# Bound plus continuum: the internal partition function of a diatomic

**Conventions.** Two distinguishable particles of reduced mass $\mu$ interact through a central potential $V(r)$ that is bounded and decays exponentially. Energies are measured from the dissociation threshold, $\beta=1/k_BT$, and $E=\hbar^2k^2/2\mu$ in the continuum. The radial Hamiltonian

$$H_J=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+\frac{\hbar^2J(J+1)}{2\mu r^2}+V(r)$$

has $N_J$ bound levels $E_{vJ}<0$. Its scattering solutions behave at large $r$ as $\sin(kr-J\pi/2+\eta_J)$. The phase shift $\eta_J(E)$ is taken continuous for $E>0$, with $\eta_J(\infty)=0$.

With $H_J^0$ the same operator for $V=0$, the internal partition function relative to free atoms is

$$q_{\rm int}=\sum_J(2J+1)\,q_J,\qquad q_J=\mathrm{Tr}\,e^{-\beta H_J}-\mathrm{Tr}\,e^{-\beta H_J^0}.$$

Both traces are taken with a hard wall at $r=R$, and $R\to\infty$ after the subtraction. Call $V$ *critical* for a given $J$ if a level sits at threshold, meaning that the regular zero-energy solution stays bounded as $r\to\infty$.

## Problem 1. Counting the continuum

Express $q_{\rm int}$ through levels and phase shifts for a non-critical potential.

**Solution.** The wall selects the continuum energies with

$$kR-\frac{J\pi}{2}+\eta_J(E)=n\pi,\qquad n\ \text{an integer}.$$

Their density is

$$\frac{dn}{dE}=\frac R\pi\frac{dk}{dE}+\frac1\pi\frac{d\eta_J}{dE}.$$

The first term is the density of the free pair and cancels in $q_J$. The second is independent of $R$. Adding the bound levels gives the Beth–Uhlenbeck form

$$q_{\rm int}=\sum_J(2J+1)\left[\sum_v e^{-\beta E_{vJ}}+\frac1\pi\int_0^\infty\frac{d\eta_J}{dE}\,e^{-\beta E}\,dE\right].\tag{1}$$

The continuum term comes from a difference of two densities and can have either sign.

## Problem 2. Continuity at threshold

Remove the derivative from (1). Then let $V$ depend continuously on a parameter, within a fixed envelope $|V|\le V_0e^{-r/\rho}$, and show that $q_J$ is continuous when a level unbinds.

**Solution.** Integrate by parts:

$$\frac1\pi\int_0^\infty\frac{d\eta_J}{dE}e^{-\beta E}dE=-\frac{\eta_J(0)}{\pi}+\frac\beta\pi\int_0^\infty\eta_J\,e^{-\beta E}dE.$$

For a non-critical potential of the assumed class, Levinson's theorem states $\eta_J(0)=\pi N_J$. The boundary term therefore supplies $-1$ for each bound level:

$$\boxed{q_J=\sum_v\left(e^{-\beta E_{vJ}}-1\right)+\frac{1}{\pi k_BT}\int_0^\infty\eta_J(E)\,e^{-\beta E}\,dE}\tag{2}$$

Both parts of (2) are continuous in the parameter.

- **Sum.** The term of a level vanishes as $E_{vJ}\to0$, so its removal causes no jump.
- **Integral.** At each $E>0$, $\eta_J$ is continuous in the parameter. Since a phase shift decreases when the potential is raised, $\eta_J$ lies between the bounded phase shifts of $\pm V_0e^{-r/\rho}$. Dominated convergence makes the integral continuous.

Thus (2) extends $q_J$ continuously through the critical potential. In (1), the bound sum of that $J$ drops by 1 as the level leaves. At the same point $\eta_J(0)$ drops by $\pi$, which raises the continuum term by 1.

## Problem 3. A level unbinding in closed form

Find $q_0$ for the model well

$$V(r)=-\frac{\hbar^2b^2}{\mu}\,\mathrm{sech}^2\,b(r-r_0),\qquad b>0,$$

and follow it as the real parameter $r_0$ passes through zero.

**Solution.** Substitution shows that

$$f(k,r)=e^{ikr}\,\frac{k+ib\tanh b(r-r_0)}{k+ib}$$

solves the $J=0$ equation, and $f\to e^{ikr}$ at large $r$. At the origin

$$f(k,0)=\frac{k-i\kappa}{k+ib},\qquad \kappa=b\tanh br_0.$$

For $\kappa>0$ the choice $k=i\kappa$ gives a decaying solution that vanishes at $r=0$: one level, at $-\hbar^2\kappa^2/2\mu$. For $\kappa<0$ there is none.

The regular scattering solution is $\mathrm{Im}[f^*(k,0)f(k,r)]$, so

$$\eta_0=-\arg f(k,0)=\arctan\frac\kappa k+\arctan\frac bk,\qquad \frac{d\eta_0}{dk}=-\frac{\kappa}{k^2+\kappa^2}-\frac{b}{k^2+b^2}.$$

Hence $\eta_0(0)=\pi$ for $\kappa>0$ and $0$ for $\kappa<0$, as Levinson's theorem requires.

Put $\lambda^2=\beta\hbar^2/2\mu$, $x=\lambda\kappa$, $y=\lambda b$, and use

$$\int_0^\infty\frac{x\,e^{-t^2}}{t^2+x^2}\,dt=\frac\pi2\,\mathrm{sgn}(x)\,e^{x^2}\mathrm{erfc}|x|.$$

With $\Theta$ the unit step, the bracket of (1) becomes

$$q_0=\Theta(x)\,e^{x^2}-\tfrac12\mathrm{sgn}(x)\,e^{x^2}\mathrm{erfc}|x|-\tfrac12e^{y^2}\mathrm{erfc}\,y.$$

For either sign of $x$ this equals

$$q_0=\tfrac12e^{x^2}(1+\mathrm{erf}\,x)-\tfrac12e^{y^2}\mathrm{erfc}\,y,\tag{3}$$

which is analytic at $x=0$.

Take $y=$ 1 and let $x$ decrease through zero. The bound term falls from 1 to 0. The continuum term rises from −0.714 to 0.286. Their sum is 0.286 on both sides.

At $x=0$ itself, $\eta_0(0)=\pi/2$. Formula (2) then reproduces (3), whereas the bracket of (1) needs an added $\tfrac12$: an s-wave level at threshold counts as half a level.

Does $q_0$ show where the level unbinds? The figure follows the bound term, the continuum term and their sum (3) as functions of $x$ at fixed $y=$ 1, the level being bound for $x>0$. At $x=0$ the two terms jump by 1 in opposite directions, while their sum passes through 0.286 with neither a step nor a kink.

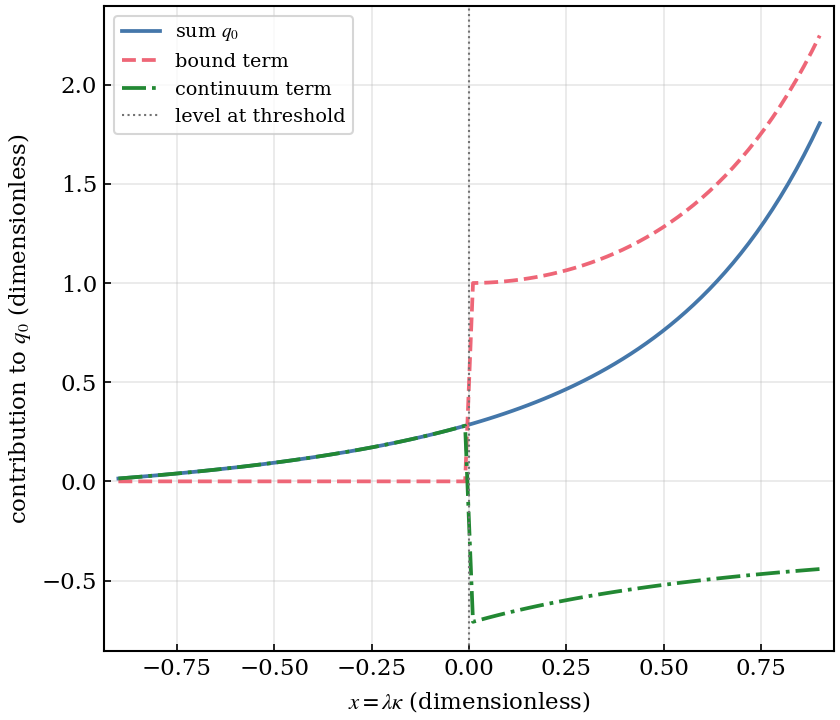

## Problem 4. A narrow resonance

Let

$$\eta_J=\eta_{\rm bg}+\frac\pi2+\arctan\frac{2(E-E_r)}{\Gamma},\qquad E_r>0,$$

with a background $\eta_{\rm bg}$ independent of the width $\Gamma$. Find the resonant part of $q_J$ as $\Gamma\to0$ at fixed $E_r$ and $T$.

**Solution.** The resonant phase adds a Lorentzian to the density in (1):

$$q_{\rm res}=\frac1\pi\int_0^\infty\frac{(\Gamma/2)\,e^{-\beta E}}{(E-E_r)^2+\Gamma^2/4}\,dE.$$

Substitute $E=E_r+\tfrac12\Gamma\tan\theta$:

$$q_{\rm res}=\frac1\pi\int_{-\arctan(2E_r/\Gamma)}^{\pi/2}e^{-\beta(E_r+\frac12\Gamma\tan\theta)}\,d\theta.$$

The integrand is at most 1 on this range and tends to $e^{-\beta E_r}$ at each fixed $\theta$. The range tends to a length $\pi$. Therefore

$$q_{\rm res}\to e^{-\beta E_r}.\tag{4}$$

A narrow resonance counts as one level at $E_r$, with degeneracy $2J+1$ in $q_{\rm int}$. In (2) the same result comes from a step of height $\pi$ in the phase, since $\beta\int_{E_r}^\infty e^{-\beta E}dE=e^{-\beta E_r}$.

For $\beta E_r=$ 1, the ratio $q_{\rm res}/e^{-\beta E_r}$ is 0.9857 at $\beta\Gamma=$ 0.1 and 0.9987 at $\beta\Gamma=$ 0.01.

## Problem 5. Summing over $J$ for heavy nuclei

Write (2) as one integral over a counting function. Evaluate $q_{\rm int}$ and its bound part with semiclassical counting, treating $\ell=J+\tfrac12$ as continuous on $(0,\infty)$.

**Solution.** Define $\mathcal N_J(E)$ as the number of levels below $E$ for $E<0$, and as $\eta_J/\pi$ for $E>0$. By Levinson's theorem the two pieces join at $E=0$. Since $e^{-\beta E_{vJ}}-1=\beta\int_{E_{vJ}}^0e^{-\beta E}dE$, formula (2) reads

$$q_J=\beta\int_{-\infty}^\infty\mathcal N_J(E)\,e^{-\beta E}\,dE.$$

The semiclassical premise, for both signs of $E$, is

$$\mathcal N_J=\frac1{\pi\hbar}\int_0^\infty\left[\sqrt{2\mu(E-U-V)}-\sqrt{2\mu(E-U)}\right]dr,\qquad U=\frac{\hbar^2\ell^2}{2\mu r^2},$$

each root being set to zero where its argument is negative. A pocket behind the centrifugal barrier contributes one state per $\pi\hbar$ of this radial integral, so its resonances are weighted as in (4).

Do the energy integral first. For any real $W$,

$$\frac{\beta}{\pi\hbar}\int_W^\infty\sqrt{2\mu(E-W)}\,e^{-\beta E}dE=\frac{e^{-\beta W}}{\Lambda},\qquad\Lambda=\sqrt{\frac{2\pi\beta\hbar^2}{\mu}}.$$

Hence $q_J=\Lambda^{-1}\int_0^\infty e^{-\beta U}(e^{-\beta V}-1)\,dr$. The sum over $J$ becomes $\int_0^\infty2\ell\,e^{-\beta U}d\ell=4\pi r^2/\Lambda^2$, and

$$q_{\rm int}=\frac{4\pi}{\Lambda^3}\int_0^\infty r^2\left(e^{-\beta V}-1\right)dr.\tag{5}$$

This is the phase-space integral of the interacting pair minus that of the free pair. Bound states fill the region $p^2/2\mu<-V$, where $p$ is the relative momentum. With $w=-\beta V>0$, the fraction of the Maxwell distribution in that region is

$$P(w)=\frac4{\sqrt\pi}\int_0^{\sqrt w}t^2e^{-t^2}dt=\mathrm{erf}\sqrt w-2\sqrt{w/\pi}\;e^{-w}.$$

The bound sum in (1) is therefore

$$q_{\rm b}=\frac{4\pi}{\Lambda^3}\int_{V<0}r^2e^{-\beta V}P(-\beta V)\,dr,\tag{6}$$

and the continuum part is $q_{\rm int}-q_{\rm b}$.

## Problem 6. H₂⁺ in a stellar atmosphere

Model the pair H(1s) + H⁺ as follows. The electron occupies the even ($g$) or odd ($u$) combination of the 1s orbitals on the two protons. The nuclei, with $\mu=m_p/2$, move on the uncoupled curves

$$V_g=D(z^2-2z),\qquad V_u=D(z^2+2z),\qquad z=e^{-a(r-r_e)}.$$

The assumed parameters are $D=$ 2.8 eV, $r_e=$ 1.1 Å and $a=$ 1.3 Å⁻¹; all results below are this model's. Keep the H–H⁺ pair term of the activity expansion and omit other interactions. Define the H₂⁺ density as the excess density of pairs, $n({\rm H_2^+})=Kn_{\rm H}n_p$, where $n_{\rm H}$ and $n_p$ are the densities of free atoms and free protons.

(a) Derive $K$, and evaluate it with the counting of Problem 5.

(b) Find $n({\rm H_2^+})$ in a layer with $T=$ 6000 K, $n_{\rm H}=$ 1.0 × 10¹⁷ cm⁻³ and $n_p=$ 1.0 × 10¹³ cm⁻³.

(c) In that layer, what happens to $K$ if a small change of $D$ unbinds a $g$ level with $J=$ 25?

**Solution.** (a) The translational partition function per volume of a particle is its inverse cubed thermal wavelength. That of the centre of mass, divided by those of H and H⁺, gives $\Lambda^3$. The electron spin factor 2 cancels.

The protons are fermions. On the $g$ curve their exchange multiplies the spatial function by $(-1)^J$, so even $J$ goes with the nuclear singlet and odd $J$ with the triplet. On the $u$ curve the assignment is reversed. Dividing by the four nuclear spin states of the free pair gives weights $s_J=\tfrac14$ (even $J$) and $\tfrac34$ (odd $J$) for $g$, and $1-s_J$ for $u$:

$$K=\Lambda^3\sum_J(2J+1)\left[s_J\,q_J^g+(1-s_J)\,q_J^u\right].\tag{7}$$

Each $q_J$ is given by (2). With $J$ continuous, the weights are replaced by their mean $\tfrac12$, and (5) gives

$$K=2\pi\int_0^\infty r^2\left(e^{-\beta V_g}+e^{-\beta V_u}-2\right)dr.\tag{8}$$

Split this as $K=K_{\rm b}+K_{\rm c}+K_u$:

- $K_{\rm b}=\tfrac12\Lambda^3q_{\rm b}^g$ is the bound part, from (6), with $V_g<0$ for $r>r_e-(\ln2)/a$.
- $K_{\rm c}=\tfrac12\Lambda^3(q_{\rm int}^g-q_{\rm b}^g)$ is the $g$ continuum, resonances included.
- $K_u=\tfrac12\Lambda^3q_{\rm int}^u$ is pure continuum and negative, because $V_u>0$.

| $T$ (K) | $K_{\rm b}$ (cm³) | $K_{\rm c}/K_{\rm b}$ | $K_u/K_{\rm b}$ | $K$ (cm³) |
|---|---|---|---|---|
| 4000 | 1.62 × 10⁻²⁰ | 0.00856 | −0.00810 | 1.62 × 10⁻²⁰ |
| 6000 | 1.53 × 10⁻²¹ | 0.0663 | −0.0686 | 1.53 × 10⁻²¹ |
| 10000 | 2.44 × 10⁻²² | 0.277 | −0.319 | 2.34 × 10⁻²² |
| 15000 | 8.82 × 10⁻²³ | 0.551 | −0.687 | 7.62 × 10⁻²³ |

Relative to the bound part, both continuum terms grow in magnitude down the table. They have opposite signs and partly cancel; in (8) the tails $\mp2Dz$ cancel to first order in $\beta V$. At 15000 K the net result is $K/K_{\rm b}=$ 0.864, while keeping the $g$ continuum without the $u$ continuum would give 1.55.

(b) The second row gives $n({\rm H_2^+})=$ 1.53 × 10⁹ cm⁻³, or $Kn_{\rm H}=$ 1.53 × 10⁻⁴ pairs per free proton.

(c) A level at threshold has Boltzmann factor 1, and this $J$ is odd. A constant built from the discrete bound levels alone would drop by

$$\Delta K=\tfrac34(2J+1)\Lambda^3.$$

With $\Lambda=$ 0.318 Å this is 1.23 × 10⁻²⁴ cm³, or 0.080 % of $K$. By Problem 2 the continuum term in (7) gains the same amount. If the level goes on as a narrow resonance at $E_r$, it contributes $\Delta K\,e^{-\beta E_r}$ by (4). Both $K$ and $n({\rm H_2^+})$ are continuous as the level unbinds.